Lifetime of an amorphous pocket: the assumption of a linear interface velocity

On the driving force. Take an isolated, stress-free amorphous sphere of radius r in a crystal at uniform temperature T. Its sharp interface has constant energy γ per area and moves deterministically down to r = 0. Both phases have atomic volume Ω, and the amorphous phase has excess free energy g_v > 0 per volume. With V = 4πr³/3 and G = g_v V + 4πr²γ, each crystallising atom releases Ω dG/dV = Ω(g_v + 2γ/r). In units of k_BT this is x = as, where

a = Ωg_v/(k_BT), s = 1 + r_c/r, r_c = 2γ/g_v.

On the rate law. Let atoms cross the interface by activated jumps with a constant prefactor, and let a fixed fraction β (0 ≤ β ≤ 1) of the released energy lower the forward barrier. The forward rate is proportional to exp(βx), and detailed balance makes the backward rate exp(−x) times the forward one. The net velocity is therefore proportional to

f(x) = exp(βx)[1 − exp(−x)].

Let v_0 be the velocity of a flat interface (s = 1) at the same temperature, held fixed in every comparison. Then dr/dt = −v_0 f(as)/f(a), and a pocket of initial radius r_0 has a lifetime t given by

v_0 t = ∫ [f(a)/f(as)] dr, from 0 to r_0. (1)

Where linearity enters. Replacing f(x) by x gives dr/dt = −v_0(1 + r_c/r). The integrand becomes 1/s = r/(r + r_c), so

t_lin = [r_0 − r_c ln(1 + r_0/r_c)]/v_0,

which tends to r_0²/(2r_c v_0) for r_0 ≪ r_c. The replacement presumes x ≪ 1, that is, a ≪ 1 and r ≫ ar_c. The quadratic law thus rests on ar_c ≪ r_0 ≪ r_c.

The first correction. Put h(x) = x/f(x) = 1 + (1/2 − β)x + …. The integrand of (1) is

h(as)/[s h(a)] = 1/s + (1/2 − β)a(1 − 1/s) + ….

Although s diverges as r → 0, the slope of h is bounded on x ≥ 0, say by M. Hence |h(as) − h(a)|/(as) ≤ M, and dominated convergence allows the first-order term to be integrated down to zero. Since 1 − 1/s = r_c/(r + r_c),

t = t_lin + δt + o(a), δt = (1/2 − β)(a r_c/v_0) ln(1 + r_0/r_c). (2)

This term lengthens the life for β < 1/2, shortens it for β > 1/2 and vanishes for β = 1/2.

Its size. Model a pocket left by a Xe cascade in Si as a sphere of diameter 2 nm, annealed at 600 K. Assume Ω = 0.02 nm³, g_v = 5 eV/nm³ and γ = 0.5 J/m²; the results belong to this model. Then r_c = 1.25 nm, a = 1.93 and v_0 t_lin = 0.266 nm. Already at the start x = 4.35, outside the linear range, so (2) is compared with a numerical integration of (1) for two assumed values of β:

β = 0: t/t_lin = 3.68 to first order, 3.23 from (1).
β = 1/2: t/t_lin = 1 to first order, 0.357 from (1).

For β = 0 the correction exceeds t_lin itself. For β = 1/2 the higher orders shorten the life. Thus v_0, γ and g_v do not fix even the sign of the change; β is needed too.

On the small-pocket limit. For β = 0, f rises monotonically to 1, so (1) gives

[1 − exp(−a)] r_0/v_0 < t < r_0/v_0.

As r_0 → 0, s diverges along the whole path and the lifetime approaches the lower bound, linear in r_0 instead of quadratic. For the model pocket of diameter 2 nm with β = 0, curvature cuts the lifetime below r_0/v_0 by less than 14.5 %, against 73.4 % under the linear law.

The plot below shows v_0 t/r_0, the lifetime relative to that at the flat-interface velocity, against the initial diameter, with a = 1.93 and r_c = 1.25 nm held fixed. All three curves rise towards 1 for large pockets, but as the pocket shrinks the β = 0 curve levels off at 1 − exp(−a) = 0.855, while the linear law falls to zero. The β = 1/2 curve lies below the linear law throughout, although its first-order correction vanishes.

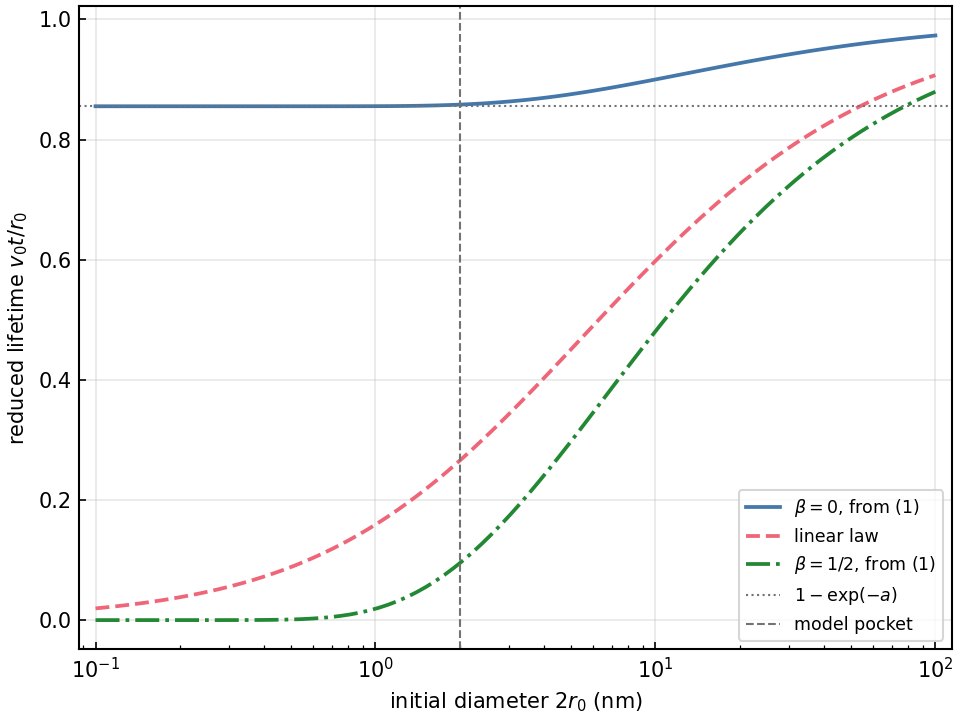

